\section{Transverse thermopower of a tilted anisotropic film}

\subsection{Premises and conventions}

A film fills $0<z<d$ and extends along $x$ and $y$. It consists of a uniaxial crystal or of a periodic stack of plane layers. The unit vectors
\begin{equation}
\mathbf a=(\cos\theta,0,\sin\theta),\qquad
\mathbf n=(-\sin\theta,0,\cos\theta)
\label{eq:axes}
\end{equation}
define its orientation: $\mathbf n$ is the crystal axis or the layer normal, and $\mathbf a$ lies in the plane perpendicular to it. The tilt $\theta$ is the angle between $\mathbf n$ and the film normal. The subscript $\parallel$ denotes directions in the plane spanned by $\mathbf a$ and $\hat{\mathbf y}$, and $\perp$ denotes the direction $\mathbf n$.

The field is $\mathbf E=-\nabla\Phi$, where $\Phi$ is the electrochemical potential of the electrons divided by their charge $-e$. The temperature difference and the voltage are counted as
\begin{equation}
\Delta T=T(z=d)-T(z=0),\qquad V=\Phi(x=0)-\Phi(x=l).
\label{eq:signs}
\end{equation}

The derivation uses the following premises.
\begin{enumerate}
\item The state is stationary, and the response is linear. Transport coefficients are constants, and terms of second order in the fields and currents are dropped, among them Joule and Thomson heat.
\item Off-diagonal coefficients caused by a magnetic field or by magnetisation are excluded. A crystal film has a mirror plane containing $\mathbf n$ or a twofold axis perpendicular to $\mathbf n$.
\item The film faces are isothermal and electrically insulated. In the measured section the mean fields depend at most on $z$, the mean temperature gradient is $(\Delta T/d)\hat{\mathbf z}$, and no net current flows along $x$ or $y$.
\item In a stack, each layer is isotropic, and $T$ and $\Phi$ are continuous at the interfaces. The period is small compared with $d$, so that layer averages represent the film interior.
\item The voltage contacts have equal height and temperature. On a stack they are a whole number of surface periods apart. Their leads are identical, and the meter terminals share one temperature, so the thermoelectric contributions of the two leads cancel.
\end{enumerate}

\subsection{From the Seebeck tensor to the film voltage}

With resistivity tensor $\rho$ and Seebeck tensor $S$, the linear law for the mean fields is
\begin{equation}
E_i=\sum_k\rho_{ik}j_k+\sum_k S_{ik}\,\partial_kT .
\label{eq:linear}
\end{equation}
Both tensors are diagonal in the axes $\mathbf a,\hat{\mathbf y},\mathbf n$. For the crystal this follows from its uniaxial symmetry together with the mirror plane or twofold axis of premise 2; for the stack it follows from the isotropy of the layers and the rotational symmetry about $\mathbf n$.

The current is found first. Since the mean fields do not vary along $x$ or $y$, charge conservation gives $\partial_zj_z=0$. The faces are insulated, so $j_z=0$. The condition $\nabla\times\mathbf E=0$ gives $\partial_zE_x=\partial_zE_y=0$. Equation~(\ref{eq:linear}) now reads
\begin{equation}
E_x=\rho_{xx}j_x+S_{xz}\frac{\Delta T}{d},\qquad
E_y=\rho_{yy}j_y .
\end{equation}
Every term other than the current terms is independent of $z$, so $j_x$ and $j_y$ are independent of $z$ as well. Their integrals over the thickness vanish by premise 3, and therefore $j_x=j_y=0$. What remains is
\begin{equation}
E_x=S_{xz}\frac{\Delta T}{d}.
\label{eq:Ex}
\end{equation}

The tensor component follows from the principal values:
\begin{equation}
S_{ik}=S_\parallel(a_ia_k+\hat y_i\hat y_k)+S_\perp n_in_k .
\end{equation}
Inserting (\ref{eq:axes}) gives
\begin{equation}
S_{xz}=S_\parallel\cos\theta\sin\theta-S_\perp\sin\theta\cos\theta
=\frac12(S_\parallel-S_\perp)\sin2\theta .
\label{eq:Sxz}
\end{equation}
Reversing the tilt reverses the sign.

The voltage defined in (\ref{eq:signs}) is the line integral of $E_x$ from $0$ to $l$. In a stack the local field repeats with the surface period, so over a whole number of periods its integral equals that of the mean field. Equations (\ref{eq:Ex}) and (\ref{eq:Sxz}) then give
\begin{equation}
V=\frac{l}{2d}\,(S_\parallel-S_\perp)\sin2\theta\;\Delta T .
\label{eq:V}
\end{equation}
For fixed principal values and $0<\theta<\pi/2$, the magnitude is largest at $\theta=\pi/4$.

\subsection{Principal values of a layered stack}

Let layer $i$ of one period have thickness $d_i$, electrical conductivity $\sigma_i$, Seebeck coefficient $S_i$ and thermal conductivity $\kappa_i$, the last defined at zero electric current. Inside the layer
\begin{equation}
\mathbf j=\sigma_i(\mathbf E-S_i\nabla T),\qquad
\mathbf q=TS_i\,\mathbf j-\kappa_i\nabla T ,
\label{eq:local}
\end{equation}
where $\mathbf q$ is the heat flux and $T$ in the Peltier term is the mean temperature. Fields that are constant within each layer are sought.

Continuity of $\Phi$ and $T$ makes the components of $\mathbf E$ and $\nabla T$ along the layers the same in all layers. Conservation of charge and, to linear order, of heat makes $j_n$ and $q_n$ the same in all layers. The Seebeck tensor of the stack relates the mean field to the mean temperature gradient at zero mean current.

\textbf{Along the layers.} Let $E_a$ and $G_a$ be the common components of $\mathbf E$ and $\nabla T$ along $\mathbf a$. Zero mean current requires
\begin{equation}
\sum_i d_i\sigma_i(E_a-S_iG_a)=0 .
\end{equation}
Solving for $E_a/G_a$ gives
\begin{equation}
S_\parallel=\frac{\sum_i d_i\sigma_iS_i}{\sum_i d_i\sigma_i}.
\label{eq:Spar}
\end{equation}
The same calculation holds along $\hat{\mathbf y}$. The current density in a single layer is $\sigma_i(S_\parallel-S_i)G_a$. These currents cancel in the sum over a period without having to vanish separately.

\textbf{Across the layers.} Since $j_n$ is the same in all layers and its mean is zero, it vanishes in each layer. Equation~(\ref{eq:local}) then gives
\begin{equation}
(\nabla T)_{n,i}=-\frac{q_n}{\kappa_i},\qquad
E_{n,i}=-\frac{q_nS_i}{\kappa_i}.
\end{equation}
Differences of $T$ and $\Phi$ add up over the period, so the means are weighted by thickness:
\begin{equation}
\langle(\nabla T)_n\rangle=-q_n\frac{\sum_i d_i/\kappa_i}{\sum_i d_i},\qquad
\langle E_n\rangle=-q_n\frac{\sum_i d_iS_i/\kappa_i}{\sum_i d_i}.
\end{equation}
Their ratio is
\begin{equation}
S_\perp=\frac{\sum_i d_iS_i/\kappa_i}{\sum_i d_i/\kappa_i}.
\label{eq:Sperp}
\end{equation}

Because the layers are isotropic, the currents along them carry no Peltier heat across them. Equations (\ref{eq:Spar}) and (\ref{eq:Sperp}) therefore hold together for a gradient in any direction, without a condition on the size of $\sigma_iS_i^2T/\kappa_i$. If the thermal conductivity is instead defined at zero field, setting $\mathbf E=0$ in (\ref{eq:local}) shows that it equals
\begin{equation}
\kappa_i'=\kappa_i+T\sigma_iS_i^2 .
\end{equation}
The value to be inserted in (\ref{eq:Sperp}) is then $\kappa_i=\kappa_i'-T\sigma_iS_i^2$.

\subsection{Two layers per period}

For layers A and B, subtracting (\ref{eq:Sperp}) from (\ref{eq:Spar}) and using a common denominator gives
\begin{equation}
S_\parallel-S_\perp=
\frac{d_Ad_B(S_A-S_B)(\sigma_A\kappa_A-\sigma_B\kappa_B)}
{(d_A\sigma_A+d_B\sigma_B)(d_A\kappa_B+d_B\kappa_A)} .
\label{eq:two}
\end{equation}
A transverse voltage thus requires two contrasts: different Seebeck coefficients and different products $\sigma\kappa$.

With $r=d_A/d_B$, division of numerator and denominator by $d_Ad_B$ yields
\begin{equation}
S_\parallel-S_\perp=
\frac{(S_A-S_B)(\sigma_A\kappa_A-\sigma_B\kappa_B)}
{\sigma_A\kappa_A+\sigma_B\kappa_B+\sigma_A\kappa_B\,r+\sigma_B\kappa_A/r}.
\end{equation}
The inequality of arithmetic and geometric means shows that the last two terms of the denominator have a sum of at least $2\sqrt{\sigma_A\kappa_A\sigma_B\kappa_B}$. Equality holds at
\begin{equation}
r=\sqrt{\frac{\sigma_B\kappa_A}{\sigma_A\kappa_B}} .
\end{equation}
At this ratio the denominator is $(\sqrt{\sigma_A\kappa_A}+\sqrt{\sigma_B\kappa_B})^2$, and one factor cancels against the numerator. For every thickness ratio, therefore,
\begin{equation}
|S_\parallel-S_\perp|\le |S_A-S_B|\,
\frac{\left|\sqrt{\sigma_A\kappa_A}-\sqrt{\sigma_B\kappa_B}\right|}
{\sqrt{\sigma_A\kappa_A}+\sqrt{\sigma_B\kappa_B}} .
\label{eq:bound}
\end{equation}

\subsection{Numerical illustration: a tilted Bi$_2$Te$_3$/Ni stack}

Consider a model stack at a mean temperature of $300$ K, with A = p-type Bi$_2$Te$_3$ and B = Ni. Each layer is $0.01$ mm thick. The film has $d=1$ mm, $l=10$ mm, $\theta=30^\circ$ and $\Delta T=10$ K. The surface period is $(d_A+d_B)/\sin\theta$, so the contacts are $250$ periods apart.

The lattice thermal conductivity of Bi$_2$Te$_3$ is $1.6$ W\,m$^{-1}$\,K$^{-1}$ at 300 K (compiled value, Toher 2017). It is assigned to an isotropic layer, and an electronic part of $0.6$ W\,m$^{-1}$\,K$^{-1}$ at zero current is assumed, which gives $\kappa_A=2.20$ W\,m$^{-1}$\,K$^{-1}$. The remaining transport parameters are also assumed:
\begin{itemize}
\item layer A: $\sigma_A=1000$ S\,cm$^{-1}$ and $S_A=0.2$ mV\,K$^{-1}$;
\item layer B: $\sigma_B=100000$ S\,cm$^{-1}$, $S_B=-0.02$ mV\,K$^{-1}$ and $\kappa_B=90$ W\,m$^{-1}$\,K$^{-1}$.
\end{itemize}

Equations (\ref{eq:Spar}) and (\ref{eq:Sperp}) give
\begin{equation}
S_\parallel=-0.0178\ \mathrm{mV\,K^{-1}},\qquad
S_\perp=0.195\ \mathrm{mV\,K^{-1}} .
\end{equation}
From (\ref{eq:Sxz}), the transverse component is $S_{xz}=-0.0920$ mV\,K$^{-1}$. Multiplication by $l\,\Delta T/d$ gives the voltage of the model film,
\begin{equation}
V=-9.20\ \mathrm{mV}.
\end{equation}
The negative sign means that $\Phi$ is higher at $x=l$ than at $x=0$.

The choice of the thickness ratio $r=d_A/d_B$ that leads to the bound (\ref{eq:bound}) is illustrated by plotting $S_\parallel$ and $S_\perp$ of the model stack against $r$, with $\sigma_i$, $S_i$ and $\kappa_i$ of both layers held at the values above. With increasing $r$, both pass from $S_B$ to $S_A$, but $S_\perp$ does so at much smaller $r$ than $S_\parallel$, which leaves a broad range with a large difference between them. The difference is largest at $r=1.56$, and the equal thicknesses chosen here, $r=1$, lie close to this optimum.

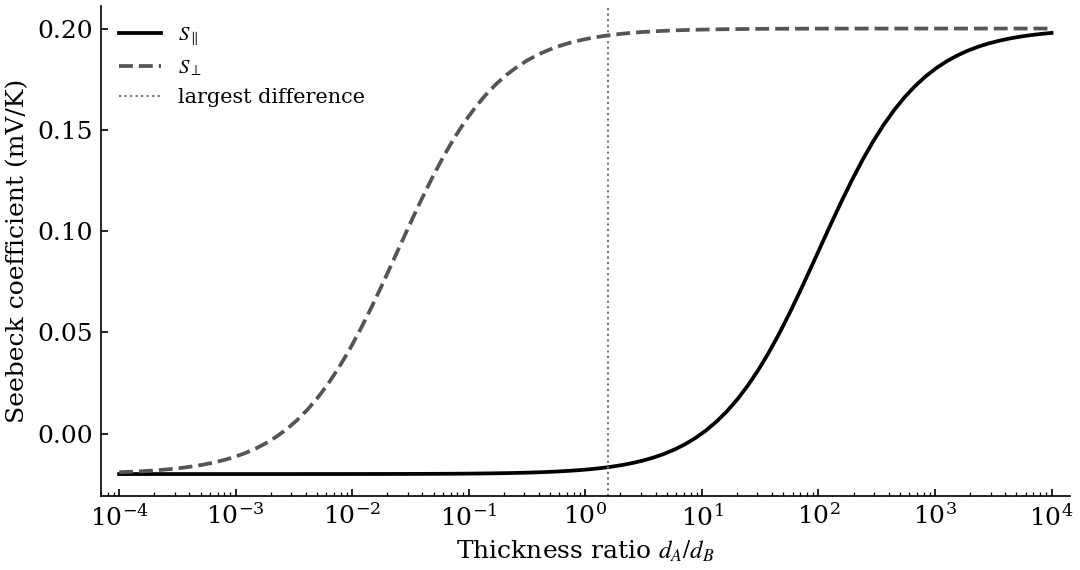

